\section{Hole mobility and gap offset from surface leakage}

\subsection{Problem}
Holes enter a thin GaN cap under silicon dioxide from one of two coplanar contacts. These readings, made for the exercise, give the current per width $j=I/W$ at 20 V and 300 K.

\begin{tabular}{ccc}
Device & Drawn gap $d$ (nm) & $j$ (A/m)\\
1 & 4000 & 1.41\\
2 & 8000 & 0.326\\
3 & 6000 & 0.595
\end{tabular}

Each current has an independent relative standard error $r=$ 1\,\%. The true gap is $L=d+\delta$, with the same $\delta$ in all devices. Find the mobility $\mu$ and $\delta$ from devices 1 and 2, then test the model on device 3.

\subsection{Model}
The cap is a sheet of zero thickness at $y=0$, $0<x<L$, without traps or fixed net charge. Holes move in it by drift with constant $\mu$. The contacts are half-planes, at potential $V$ for $x<0$ and at zero for $x>L$. The injector imposes $E_x\to0$ at $x=0$. The half-spaces are charge-free, insulating and isotropic. Their relative permittivities are 3.9 for the oxide (assumed) and 10.4 for GaN (compiled value along $c$, Ioffe Institute).

Both half-spaces have the same boundary potential, so their fields are mirror images. With $E_y$ taken at $y=0^+$, the sheet charge is $(\epsilon_1+\epsilon_2)E_y$, and
\begin{equation}
E_xE_y=K,\qquad K=\frac{j}{\mu(\epsilon_1+\epsilon_2)} .
\end{equation}
For $y>0$, $F=E_x-iE_y$ is analytic in $z=x+iy$. On the real axis $\operatorname{Im}F^2=-2K$ in the gap and $0$ on the contacts. Far away $F\to iV/(\pi z)$. The injector condition excludes a pole at $0$; an inverse-square-root edge field at the collector allows a simple pole of $F^2$ at $L$. Cancelling the $1/z$ term at infinity gives
\begin{equation}
F^2=-\frac{2K}{\pi}\left[\ln\frac{z-L}{z}+\frac{L}{z-L}\right]
\to-\frac{KL^2}{\pi z^2},
\end{equation}
where the logarithm has imaginary part $\pi$ in the gap. Matching to $-V^2/(\pi z)^2$ yields
\begin{equation}
j=\frac{(\epsilon_1+\epsilon_2)\mu V^2}{\pi L^2}.
\end{equation}

As a check, set $s=x/L$ and $h=1/(1-s)+\ln[s/(1-s)]$. Then
\begin{equation}
E_x=\frac{V}{\pi L}\sqrt{h+\sqrt{h^2+\pi^2}},
\end{equation}
and its numerical integral across the gap returns $V$.

\subsection{Inference}
Define $y_k=V/\sqrt{j_k}$, which is linear in $d_k$. Two devices give
\begin{equation}
\mu=\frac{\pi(d_2-d_1)^2}{(\epsilon_1+\epsilon_2)(y_2-y_1)^2},\qquad
\delta=\frac{(d_2-d_1)y_1}{y_2-y_1}-d_1 .
\end{equation}

\subsection{Errors}
A relative current error $\rho_k$ changes $y_k$ by $-y_k\rho_k/2$. To first order,
\begin{equation}
\frac{\Delta\mu}{\mu}=\frac{y_2\rho_2-y_1\rho_1}{y_2-y_1},\qquad
\Delta\delta=\frac{(d_2-d_1)y_1y_2(\rho_2-\rho_1)}{2(y_2-y_1)^2}.
\end{equation}
Independent errors add in quadrature:
\begin{equation}
\frac{\sigma_\mu}{\mu}=\frac{r\sqrt{y_1^2+y_2^2}}{y_2-y_1},\qquad
\sigma_\delta=\frac{r(d_2-d_1)y_1y_2}{\sqrt2\,(y_2-y_1)^2}.
\end{equation}
A shared error $\rho_1=\rho_2$ shifts $\mu$ by the same fraction and leaves $\delta$ unchanged.

\subsection{Answer}
The model mobility is 12.00 ± 0.26 cm$^2$/(V s), conditional on the chosen permittivities. The true gaps are shorter than drawn by 295 ± 50 nm; this result contains no permittivity.

Device 3 lies midway in drawn gap, so its predicted $y_3$ is $(y_1+y_2)/2$ and its predicted current is 0.595 A/m. The relative difference between reading and prediction has standard error
\begin{equation}
r\sqrt{1+\frac{y_1^2+y_2^2}{(y_1+y_2)^2}} .
\end{equation}
The observed difference is smaller than this, so device 3 agrees with the model within the stated error.

The two model lines are parallel, with the line for the fitted $\delta$ lying 295 nm to the right of the line for $\delta=0$. They show $y=V/\sqrt{j}$, divided by the measured $y_1$, against the drawn gap at $V=$ 20 V, both with the fitted mobility. The reading of device 3, which was not used in the fit, falls on the line for the fitted $\delta$ between the two readings that define it.

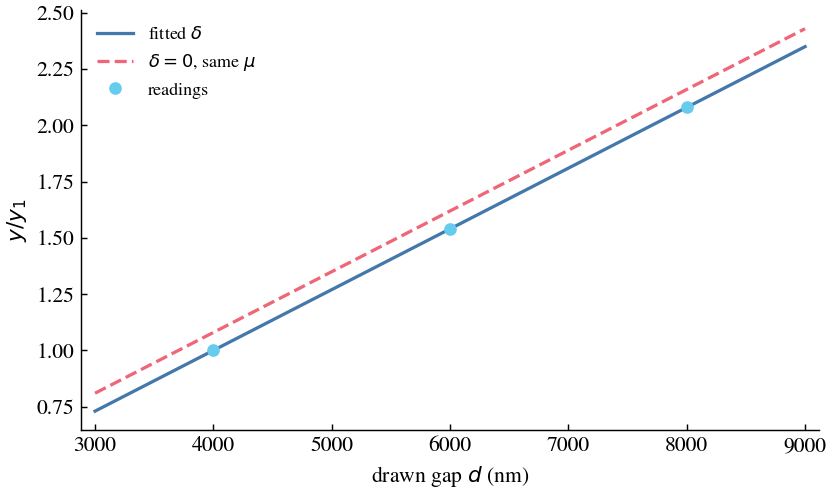

